# Three-electron operators in $f^N$, from nine scalars to Tm³⁺

All operators here are spin independent and act within one configuration $f^N$. The orbital space $V$ has dimension 7 and a real basis labelled $a,b,\dots$ The one-electron tensors $v^k$ have reduced matrix elements $\sqrt{2k+1}$. Real combinations of their components with $k=2,4,6$ give 27 symmetric traceless matrices $A^\alpha$, with $\operatorname{tr}(A^\alpha A^\beta)=\delta_{\alpha\beta}$.

In the chain $SO(7)\supset G_2\supset SO(3)$ we use Racah's labels $(w_1w_2w_3)(u_1u_2)$, and "scalar" means invariant under $SO(3)$. The $A^\alpha$ span a space $W$ with labels (200)(20). We classify the scalar operators

$$T[C]=\sum_{h,i,j}{}'\ \sum_{\alpha\beta\gamma}C_{\alpha\beta\gamma}\,A^\alpha_hA^\beta_iA^\gamma_j ,$$

where a primed sum runs over ordered sets of distinct electrons. The Coulomb energy is $E^0e_0+\dots+E^3e_3$, where Racah's operators span the four scalars $\sum_{i<j}v^k_i\cdot v^k_j$ with $k=0,2,4,6$. Superscripts on energy parameters are labels.

## Problem 1. Count the scalars

How many independent scalar tensors $C$ are there?

**Solution.** The sum is unchanged by permuting $h,i,j$, so we take $C$ in the symmetric cube $S^3W$. Three ranks couple to one scalar, with a $3j$ symbol as coefficient, if they obey the triangle rule, and to none otherwise.

> **Predict.** Which of the ten unordered triples drawn from 2, 4, 6 fails?

The triple 226 fails. For the others $k+k'+k''$ is even, so the $3j$ symbol is symmetric in its columns and survives symmetrisation. There are **nine** scalars: 222, 224, 244, 246, 266, 444, 446, 466 and 666.

## Problem 2. Find the $SO(7)$ content

Decompose $S^3W$ under $SO(7)$.

**Solution.** All symmetric matrices together form $S^2V$, which is $W$ plus the identity. Removing the products that contain the identity gives $S^3W=S^3(S^2V)-S^2(S^2V)$. Under $GL(7)$, a symmetric power of $S^2V$ contains each Young diagram with even rows once, so

$$S^3W=[6]+[42]+[222]-[4]-[22].$$

Littlewood's restriction rule gives

$$\begin{aligned}
{}[6]&=(600)+(400)+(200)+(000),\\
[42]&=(420)+(400)+(310)+(220)+2(200)+(000),\\
[222]&=(222)+(220)+(200)+(000),\\
[4]&=(400)+(200)+(000),\\
[22]&=(220)+(200)+(000).
\end{aligned}$$

> **Predict.** Which representation is still repeated after the subtraction?

It is (200):

$$S^3W=(000)+2(200)+(220)+(222)+(310)+(400)+(420)+(600).$$

## Problem 3. Attach the $G_2$ labels

Show that the group labels distinguish all nine scalars.

**Solution.** For a rotation by $\theta$, Weyl's character formula for $G_2$ reads

$$\chi(\theta)=\prod_{r=1}^{6}\frac{\sin(n_r\theta/2)}{\sin(n_r^0\theta/2)},$$

$$n=(u_1-u_2+1,\ u_2+1,\ u_1+2,\ u_1+u_2+3,\ u_1+2u_2+4,\ 2u_1+u_2+5),$$

with $n^0$ the same list for (00). The number of scalars is $\frac2\pi\int_0^\pi\chi\sin^2(\theta/2)\,d\theta$. In the following $SO(7)\to G_2$ branching rules this integral is 1 for the bold entries and 0 for the others.

| $SO(7)$ | $G_2$ content | Scalars, in order |
|---|---|---|
| (000) | **(00)** | $t_1$ |
| (200) | (20) | none |
| (220) | (20), (21), **(22)** | $t_2$ |
| (222) | **(00)**, (10), (20), (30), **(40)** | $t_3,t_4$ |
| (310) | (21), (30), (31) | none |
| (400) | **(40)** | $t_5$ |
| (420) | **(22)**, (31), (32), **(40)**, (41), **(42)** | $t_6,t_7,t_8$ |
| (600) | **(60)** | $t_9$ |

Nine distinct pairs of labels appear, in agreement with Problem 1. Each defines an operator $t_i=T[C]$ up to sign, once we require real $C$ with $\|C\|^2=\sum C_{\alpha\beta\gamma}^2=1$.

## Problem 4. Remove three operators

Show that $t_9$ vanishes and that $t_1$ and $t_5$ are absorbed in the $E^k$.

**Solution.** A tensor in $[6]$ is symmetric in all six orbital indices, so it acts on the totally symmetric part of a three-electron orbital function.

> **Predict.** What spin function would have to accompany that part?

The Pauli principle demands one antisymmetric in three spins $\tfrac12$, and none exists. All of $[6]$ therefore acts as zero. Since (600) occurs in neither $[42]$ nor $[222]$, $t_9=0$.

For the next step, represent operators by cubic polynomials in a symmetric matrix $X$. Assign $(\operatorname{tr}BX)^3$ to $\sum'B_hB_iB_j$ for each symmetric $B$, and extend linearly. A factor $\operatorname{tr}X$ places the identity on one electron. A scalar cubic divisible by $\operatorname{tr}X$ thus represents $N-2$ times a combination of the four Coulomb operators.

Let $H_{abcd}$ be the symmetric traceless tensor that is the scalar of (400), and write $H(X,Y)=\sum H_{abcd}X_{ab}Y_{cd}$. The (000) and (400) scalars of $[6]$ are the symmetrised products $\delta\delta\delta$ and $\delta H$. Each has 15 index placements, which sum to

$$(\operatorname{tr}X)^3+6\operatorname{tr}X\operatorname{tr}X^2+8\operatorname{tr}X^3,$$

$$3\operatorname{tr}X\;H(X,X)+12\,H(X^2,X).$$

> **Predict.** Both polynomials represent the zero operator. What remains of them for traceless $X$?

There remain $8\operatorname{tr}X^3$ and $12H(X^2,X)$, and neither is identically zero. For the second, take $X=xx^T-yy^T$ with orthonormal $x,y$. Then $H(X^2,X)$ is the difference of the quartic form of $H$ at $x$ and at $y$. If all such differences vanished, that form would be constant on the unit sphere, which is impossible for nonzero traceless $H$.

Because (000) and (400) each occur once in $S^3W$, these remainders are proportional to the cubics of $t_1$ and $t_5$ on traceless $X$. Each of those cubics therefore differs from a null one by a multiple of $\operatorname{tr}X$. At fixed $N$, $t_1$ and $t_5$ merely redefine the $E^k$.

## Problem 5. Show that six remain

Can any further combination be absorbed in the $E^k$ in $f^3$?

**Solution.** Matrix elements are multilinear in the orbitals, so the tensors that act as zero form a $GL(7)$-invariant subspace. It is a sum of some of $[6]$, $[42]$ and $[222]$.

The expectation value of $\sum'B_hB_iB_j$ in a three-electron Slater determinant is 6 times the determinant of $B$ over the occupied spin-orbitals.

> **Predict.** What do the occupations $1{\uparrow}\,2{\uparrow}\,3{\uparrow}$ and $1{\uparrow}\,2{\uparrow}\,1{\downarrow}$ give?

They give 6 times the leading $3\times3$ minor of $B$, and $6B_{11}(B_{11}B_{22}-B_{12}^2)$. These are highest-weight polynomials of $[222]$ and $[42]$, so neither part acts as zero.

An absorbed combination must then be a scalar of $[6]$ plus a multiple of $\operatorname{tr}X$. Problem 4 used all three scalars of $[6]$. Hence **six independent operators remain**, and their contribution to the Hamiltonian, with energy parameters $T^i$, is

$$T^2t_2+T^3t_3+T^4t_4+T^6t_6+T^7t_7+T^8t_8 .$$

## Problem 6. Construct $t_2$

Build $t_2$ from the two-electron scalar with the same labels, (220)(22).

**Solution.** The operator $\sum_{i<j}\sum_kg_k\,v^k_i\cdot v^k_j$, with $k=2,4,6$, has in the term $L$ of $f^2$ the eigenvalue

$$r_L=(-1)^L\sum_k(2k+1)\begin{Bmatrix}3&3&L\\3&3&k\end{Bmatrix}g_k. \tag{1}$$

Its tensor is $R_{ab,cd}=\sum_\alpha g_\alpha A^\alpha_{ab}A^\alpha_{cd}$, where $g_\alpha=g_k$ for $A^\alpha$ of rank $k$. It lies in $[22]$ when $R_{ab,cd}+R_{ac,bd}+R_{ad,bc}=0$. All its traces then vanish, so it is pure (220).

On symmetric pair functions this condition reads $r_L=-g_L/2$ for even $L$, with $g_0=0$. The solution is $(g_2,g_4,g_6)=(22,8,-14)$ up to a factor, and this normalisation defines $e_3$.

> **Predict.** Which $SO(7)$-invariant tensor can turn this two-electron tensor into a three-electron one?

Use the symmetric tensor $D_{\alpha\beta\gamma}=\operatorname{tr}(A^\alpha A^\beta A^\gamma)$. Contraction with an invariant preserves group labels, so

$$K_{\alpha\beta\gamma}=\tfrac13(g_\alpha+g_\beta+g_\gamma)D_{\alpha\beta\gamma}$$

has the labels (220)(22). Recoupling the trace gives, as a sum over ordered triples,

$$\|K\|^2=\sum_{k,k',k''}(2k+1)(2k'+1)(2k''+1)\begin{Bmatrix}k&k'&k''\\3&3&3\end{Bmatrix}^2\left(\frac{g_k+g_{k'}+g_{k''}}{3}\right)^2 .$$

This equals 2178, so $K\neq0$. We fix the sign by defining $t_2=-T[K]/\|K\|$.

## Problem 7. Apply the result to Tm³⁺, $4f^{12}$

Find the six operators in this two-hole configuration. Then find the term shifts in a model with an assumed $T^2$ of 400 cm⁻¹.

**Solution.** For $A$ in $W$, put $p_m=\sum_i(A^m)_i$. Then $\sum'A_hA_iA_j=p_1^3-3p_1p_2+2p_3$. The full shell holds each orbital twice, so $p_m=2\operatorname{tr}A^m-q_m$, where $q_m$ is the same sum over holes. Substituting, with $\operatorname{tr}A=0$, gives

$$\sum_{\rm el}{}'A_hA_iA_j=-\sum_{\rm holes}{}'A_hA_iA_j-6\sum_{\rm holes}{}'A_i(A^2)_j-6q_3+6q_1\operatorname{tr}A^2+4\operatorname{tr}A^3. \tag{2}$$

The cubes of such matrices span $S^3W$, so (2) extends linearly to every $C$.

> **Predict.** With two holes, which labels can survive on the right?

The three-hole sum is empty. The other terms are contractions of $C$ with at most four free orbital indices, and a tensor with $m$ indices contains no representation with $w_1+w_2+w_3>m$. This excludes (222) and (420):

$$t_3=t_4=t_6=t_7=t_8=0\quad\text{in }f^{12}.$$

For (220), the contractions with zero or two free indices vanish too, which leaves the two-hole term. Its tensor is a (220) scalar and must be proportional to that of $e_3$:

$$\sum_{\beta\gamma}K_{\alpha\beta\gamma}D_{\nu\beta\gamma}=\lambda\,g_\alpha\delta_{\alpha\nu}.$$

Set $\nu=\alpha$, multiply by $g_\alpha$ and sum. The symmetry of $K$ gives $\lambda G=\|K\|^2$, where $G=\sum_k(2k+1)g_k^2$ equals 5544. The primed sum counts each pair twice, so $T[K]=-12\lambda e_3$, with $e_3$ written for holes.

The electron and hole forms of $e_3$ coincide. Indeed $p_1^2-p_2=(q_1^2-q_2)+2q_2-2\operatorname{tr}A^2$, and the last two terms vanish for (220). Therefore

$$t_2=\frac{12\|K\|}{G}\,e_3=\frac{e_3}{7\sqrt2}\quad\text{in }f^{12}. \tag{3}$$

Two holes have the terms of $f^2$, so (1) and (3) give:

| Term | $e_3$ | $t_2$ | Model shift $T^2t_2$ (cm⁻¹) |
|---|---|---|---|
| $^3H$ | -9 | -0.909 | -364 |
| $^3F$ | 0 | 0 | 0 |
| $^3P$ | 33 | 3.334 | 1333 |
| $^1I$ | 7 | 0.707 | 283 |
| $^1G$ | -4 | -0.404 | -162 |
| $^1D$ | -11 | -1.111 | -444 |
| $^1S$ | 0 | 0 | 0 |

> **Predict.** Can the levels of $4f^{12}$ determine $T^2$ and $E^3$ separately?

They cannot. Equation (3) is an operator identity on the whole configuration, so the two parameters enter through $E^3+T^2/(7\sqrt2)$, whatever spin-orbit or crystal-field terms are added. Of the six operators only $t_2$ survives in Tm³⁺, as a two-hole operator, and in the model its whole effect equals an increase of $E^3$ by 40.4 cm⁻¹.

The shift $T^2t_2$ of each term of $4f^{12}$ is plotted against $T^2$ at fixed $E^k$, with the assumed value of 400 cm⁻¹ marked. Each slope is the term's eigenvalue of $e_3$ divided by $7\sqrt2$, so $^3P$ and $^1I$ rise, $^1G$, $^3H$ and $^1D$ fall, and $^3F$ and $^1S$ stay put. At every $T^2$ the shifts stand in the same ratios as those produced by a change of $E^3$.

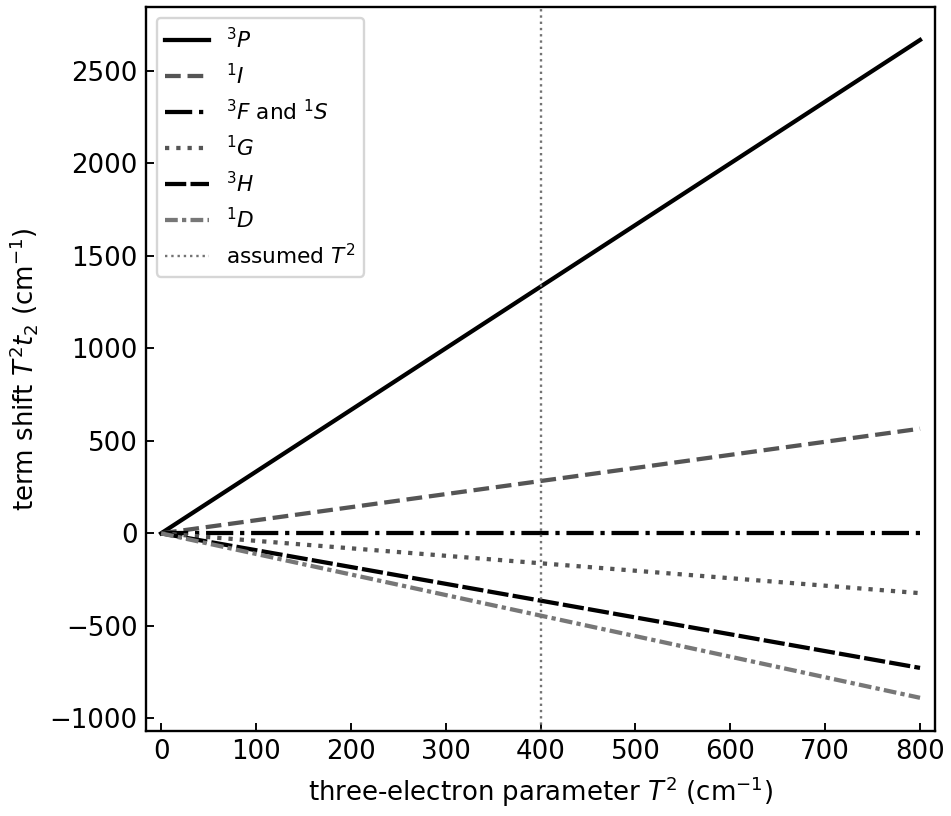

